\section*{The Thomas--Reiche--Kuhn sum of a Dirac electron: limits and scaling}

\subsection*{The full sum vanishes}

Consider one electron of mass $m$ with a static potential energy $V(\mathbf r)$,
\begin{equation}
H=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2+V(\mathbf r).
\label{eq:H}
\end{equation}
The Dirac matrices $\alpha_i$ and $\beta$ are Hermitian, anticommute with each other and square to unity. We assume that the spectrum splits into a positive branch, which contains the bound states, and a negative branch below it with $E\le -mc^2$. Let $|0\rangle$ be a normalised bound state with energy $E_0$ and finite $\langle r^2\rangle$. The oscillator strength of the transition to the eigenstate $|n\rangle$ is
\begin{equation}
f_n=\frac{2m}{3\hbar^2}(E_n-E_0)\,|\langle n|\mathbf r|0\rangle|^2 ,
\label{eq:f}
\end{equation}
where the squared modulus is summed over the three Cartesian components. Sums over $n$ include continua and count every one-particle state, regardless of occupation. Completeness gives
\begin{equation}
\sum_n f_n=\frac{m}{3\hbar^2}\sum_i\langle 0|[x_i,[H,x_i]]|0\rangle .
\label{eq:dc}
\end{equation}
For a function $A(\mathbf p)$ we have $[x_i,[A,x_i]]=\hbar^2\,\partial^{2}A/\partial p_i^2$, while $V$ commutes with $x_i$. The sum therefore measures the curvature of the Hamiltonian in momentum. The Schr\"odinger kinetic energy $T=p^2/2m$ gives 1. The Dirac Hamiltonian is linear in $\mathbf p$, so
\begin{equation}
[H,x_i]=-i\hbar c\,\alpha_i,\qquad [x_i,[H,x_i]]=0,\qquad f_++f_-=0 ,
\label{eq:zero}
\end{equation}
where $f_+$ and $f_-$ are the partial sums over the two branches. We call $1-f_+$ the deficit.

\subsection*{Dimensional analysis}

The constants in $H$ define the energy $mc^2$, equal to 511 keV, and the length $\lambda_C=\hbar/mc$, equal to 0.386 pm. For a fixed point nucleus of charge number $Z$, the potential is $V=-Z\alpha_{\mathrm f}\hbar c/r$, with $\alpha_{\mathrm f}$ the fine-structure constant. Setting $\boldsymbol\rho=\mathbf r/\lambda_C$ gives
\begin{equation}
\frac{H}{mc^2}=-i\boldsymbol\alpha\cdot\nabla_\rho+\beta-\frac{\zeta}{\rho},\qquad \zeta=Z\alpha_{\mathrm f}.
\end{equation}
In these units the prefactor in \eqref{eq:f} becomes $2/3$. The mass drops out, and for a given state $f_+$ is a function of $\zeta$ alone. For a free electron the corresponding parameter is $u=p/mc$. At small $\zeta$ the 1s state has radius $\lambda_C/\zeta$ and root-mean-square momentum $\zeta mc$, so $\zeta$ takes the role of $u$.

\subsection*{Small and large momentum}

The first commutator in \eqref{eq:zero} converts position matrix elements into velocity matrix elements:
\begin{equation}
f_-=\frac{2mc^2}{3}\sum_{n\in -}\frac{|\langle n|\boldsymbol\alpha|0\rangle|^2}{E_n-E_0}.
\label{eq:vel}
\end{equation}
For $V=0$ we use this form, together with $f_+=-f_-$, to define the sums for a plane wave of energy $E=gmc^2$, where $g=\sqrt{1+u^2}$.

The operator $\alpha_i$ conserves momentum, and $\alpha_i^2=1$ makes its squared matrix elements add up to 1. Because $\alpha_iH+H\alpha_i=2cp_i$, it acts within the positive branch as the number $cp_i/E$. The remainder, $1-c^2p_i^2/E^2$, belongs to negative-branch states with $E_n-E_0=-2E$. Summing over $i$ in \eqref{eq:vel} gives
\begin{equation}
f_+=\frac{mc^2}{E}\left(1-\frac{c^2p^2}{3E^2}\right)=\frac{2}{3g}+\frac{1}{3g^3}.
\label{eq:free}
\end{equation}
This equals $(m/3)\nabla_p^2E$, which is $m$ times the direction average of the inverse effective mass of the positive branch. Binomial expansion gives the two regimes:
\begin{equation}
f_+=1-\frac56u^2+\frac78u^4+\dots\qquad(u\ll1),
\end{equation}
\begin{equation}
f_+=\frac{2}{3u}-\frac{1}{4u^5}+\dots\qquad(u\gg1).
\end{equation}
In the second series the $u^{-3}$ contributions of the two terms of \eqref{eq:free} cancel.

The limiting forms $1$ and $2/(3u)$ cross at $u=2/3$. The function itself falls monotonically and reaches $1/2$ where $3g^3-4g^2-2=0$. This happens at $u$ = 1.24, or a kinetic energy $K=(g-1)mc^2$ of 0.595 $mc^2$.

Compared with its limiting forms $1$ and $2/(3u)$, the full free-electron sum \eqref{eq:free} lies below both at every momentum, as the logarithmic plot against $u$ shows. It leaves the Schr\"odinger value gradually and has fallen to 0.747 where the two forms cross. Beyond the marked point $f_+=1/2$ it quickly joins the line $2/(3u)$, because the first correction is of order $u^{-5}$.

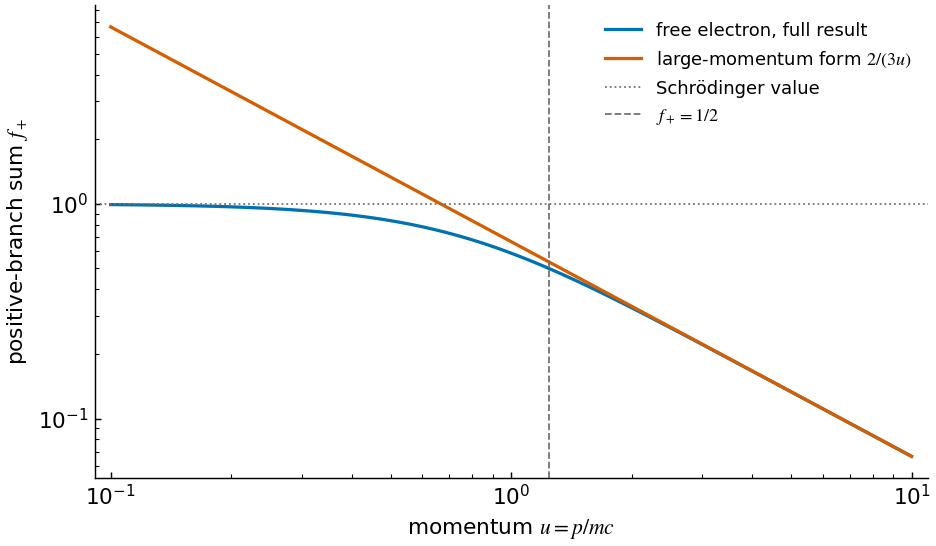

\subsection*{Weak binding}

Now restore $V$ and expand in $1/c$ at fixed potential, taking the kinetic and potential energies of the state to be small compared with $mc^2$. The Foldy--Wouthuysen transformation separates the branches. Through order $c^{-2}$, its positive block is
\begin{equation}
H_+=mc^2+T+V-\frac{p^4}{8m^3c^2}+\frac{\hbar\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)}{4m^2c^2}+\frac{\hbar^2\nabla^{2}V}{8m^2c^2},
\end{equation}
with Pauli matrices $\boldsymbol\sigma$. The last two terms are the spin-orbit and Darwin terms.

The position operator must be transformed as well. The first step of the transformation is $e^G$ with $G=\beta\,\boldsymbol\alpha\cdot\mathbf p/2mc$, and the later generators are of order $c^{-3}$ or higher. Through order $c^{-2}$,
\begin{equation}
e^Gx_ie^{-G}=x_i+[G,x_i]+\tfrac12[G,[G,x_i]]
=x_i-\frac{i\lambda_C}{2}\beta\alpha_i+\frac{\hbar(\mathbf p\times\boldsymbol\Sigma)_i}{4m^2c^2},
\label{eq:x}
\end{equation}
where $\boldsymbol\Sigma=\mathrm{diag}(\boldsymbol\sigma,\boldsymbol\sigma)$ and $\beta=\mathrm{diag}(1,1,-1,-1)$. The middle term connects the two branches. The positive block is $X_i=x_i+\delta_i$, with $\delta_i=\hbar(\mathbf p\times\boldsymbol\sigma)_i/4m^2c^2$.

Completeness within the positive branch gives $f_+$ as \eqref{eq:dc} with $H_+$ and $X_i$ in place of $H$ and $x_i$. Three corrections drop out at this order:
\begin{itemize}
\item The spin-orbit and Darwin terms are at most linear in $\mathbf p$, so their double commutators with $x_i$ vanish.
\item The commutator $[T+V,\delta_i]=[V,\delta_i]$ contains no momentum, so it commutes with $x_i$.
\item The commutator $[T+V,x_i]$ is proportional to $p_i$, so it commutes with $\delta_i$.
\end{itemize}
The kinetic terms remain. With $\nabla_p^2p^2=6$ and $\nabla_p^2p^4=20p^2$,
\begin{equation}
f_+=-f_-\simeq1-\frac56\frac{\langle p^2\rangle}{m^2c^2}=1-\frac53\frac{\langle T\rangle}{mc^2},
\label{eq:main}
\end{equation}
where the average is taken in the Schr\"odinger state. For a hydrogenic level with principal quantum number $N$, the virial theorem gives $\langle T\rangle=\zeta^2mc^2/2N^2$. Hence
\begin{equation}
f_+\simeq1-\frac{5\zeta^2}{6N^2},\qquad f_+(1s)\simeq1-\frac56(Z\alpha_{\mathrm f})^2\qquad(\zeta\ll1).
\label{eq:hyd}
\end{equation}
The leading deficit grows as $Z^2$ and falls as $N^{-2}$. It reaches a chosen tolerance $d$ at $Z=N\sqrt{6d/5}/\alpha_{\mathrm f}$. For the 1s state and $d$ = 0.01, this crossover lies at $Z$ = 15.0.

\subsection*{The limit of infinite $c$}

The branch-connecting term in \eqref{eq:x} squares to $\lambda_C^2/4$ for each axis. At leading order it reaches states $2mc^2$ below $E_0$, so it oscillates at the angular frequency $2mc^2/\hbar$. This motion is the Zitterbewegung. Its weight and strength are
\begin{equation}
\sum_{n\in-}|\langle n|\mathbf r|0\rangle|^2\simeq\frac34\lambda_C^2,\qquad
f_-\simeq\frac{2m}{3\hbar^2}(-2mc^2)\,\frac34\lambda_C^2=-1 .
\end{equation}
As $c$ grows, the weight shrinks as $c^{-2}$ and the energy difference grows as $c^2$, leaving their product fixed. The order of the operations therefore matters. Summing first gives 0 for every $c$. Letting $c\to\infty$ first removes the negative branch from any finite energy window and leaves the Schr\"odinger value 1.

In the 1s state $\langle r^2\rangle\simeq3\lambda_C^2/\zeta^2$, so the negative branch holds a share $\zeta^2/4$ of $\langle r^2\rangle$.

\subsection*{Strong confinement}

A bound on $f_+$ follows without any expansion. Equation \eqref{eq:zero} and $\alpha_i^2=1$ give
\begin{equation}
\sum_n(E_n-E_0)^2|\langle n|\mathbf r|0\rangle|^2=3\hbar^2c^2 .
\end{equation}
Since $f_-=-f_+$, we have $2f_+\le\sum_n|f_n|$. The Cauchy--Schwarz inequality bounds this sum by $(2m/3\hbar^2)\sqrt{3\hbar^2c^2\langle r^2\rangle}$, so
\begin{equation}
f_+\le\frac{\sqrt{\langle r^2\rangle}}{\sqrt3\,\lambda_C}.
\label{eq:bound}
\end{equation}
The bound drops below 1 at a root-mean-square radius of $\sqrt3\,\lambda_C$, or 0.669 pm. For a smaller state, it forces $f_+$ down at least in proportion to the radius. The large-momentum form $2/(3u)$ has the same scaling, with $\hbar/p$ as the length.

\subsection*{Numbers for Al$^{12+}$ 1s}

For $Z$ = 13 the coupling is $\zeta$ = 0.0949. The table lists leading-order values and their scaling with nuclear charge.

\begin{center}
\begin{tabular}{llll}
\hline
Quantity & Formula & Scaling & Value\\
\hline
Orbital radius & $\lambda_C/\zeta$ & $Z^{-1}$ & 4.07 pm\\
Mean kinetic energy & $\zeta^2mc^2/2$ & $Z^2$ & 2.30 keV\\
1s--2p energy & $3\zeta^2mc^2/8$ & $Z^2$ & 1.72 keV\\
Zitterbewegung amplitude (rms) & $\sqrt3\,\lambda_C/2$ & $Z^0$ & 0.334 pm\\
Negative-branch share of $\langle r^2\rangle$ & $\zeta^2/4$ & $Z^2$ & 0.225 \%\\
Deficit $1-f_+$ & $5\zeta^2/6$ & $Z^2$ & 0.750 \%\\
\hline
\end{tabular}
\end{center}

Through order $\zeta^2$, the sums are thus $f_+=-f_-$ = 0.9925. The Dirac 1s energy is $mc^2\sqrt{1-\zeta^2}$, so the negative branch begins 1.020 MeV below the ground state, 591 times the 1s--2p energy. The bound \eqref{eq:bound} is $1/\zeta$ = 10.5 at leading order, which places the ion on the weak-binding side of the confinement crossover.

\subsection*{Rescaling to a two-band semiconductor}

Define a model semiconductor by \eqref{eq:H}, with a band-edge mass $m^*$ in place of $m$ and a velocity $v$ in place of $c$. The branches are then the conduction and valence bands, separated by $E_g=2m^*v^2$. We assume $E_g$ = 0.8 eV, $m^*$ = 0.04 free-electron masses and a relative permittivity $\varepsilon_r$ = 14.

A singly charged donor has $\zeta=e^2/(4\pi\varepsilon_0\varepsilon_r\hbar v)$ = 0.118 and a leading-order binding energy $E_B=\zeta^2m^*v^2/2$ of 2.78 meV. Equation \eqref{eq:hyd} becomes
\begin{equation}
1-f_+\simeq\frac{10}{3}\frac{E_B}{E_g},
\end{equation}
which is 1.16 \%. The model donor has a larger deficit than Al$^{12+}$, because the deficit is set by the ratio of binding energy to gap.

For a free carrier with kinetic energy $K$, \eqref{eq:free} applies with $g=1+K/(m^*v^2)$. At $K$ = 0.1 eV the model gives $f_+$ = 0.704, and $f_+$ reaches $1/2$ at $K$ = 0.238 eV.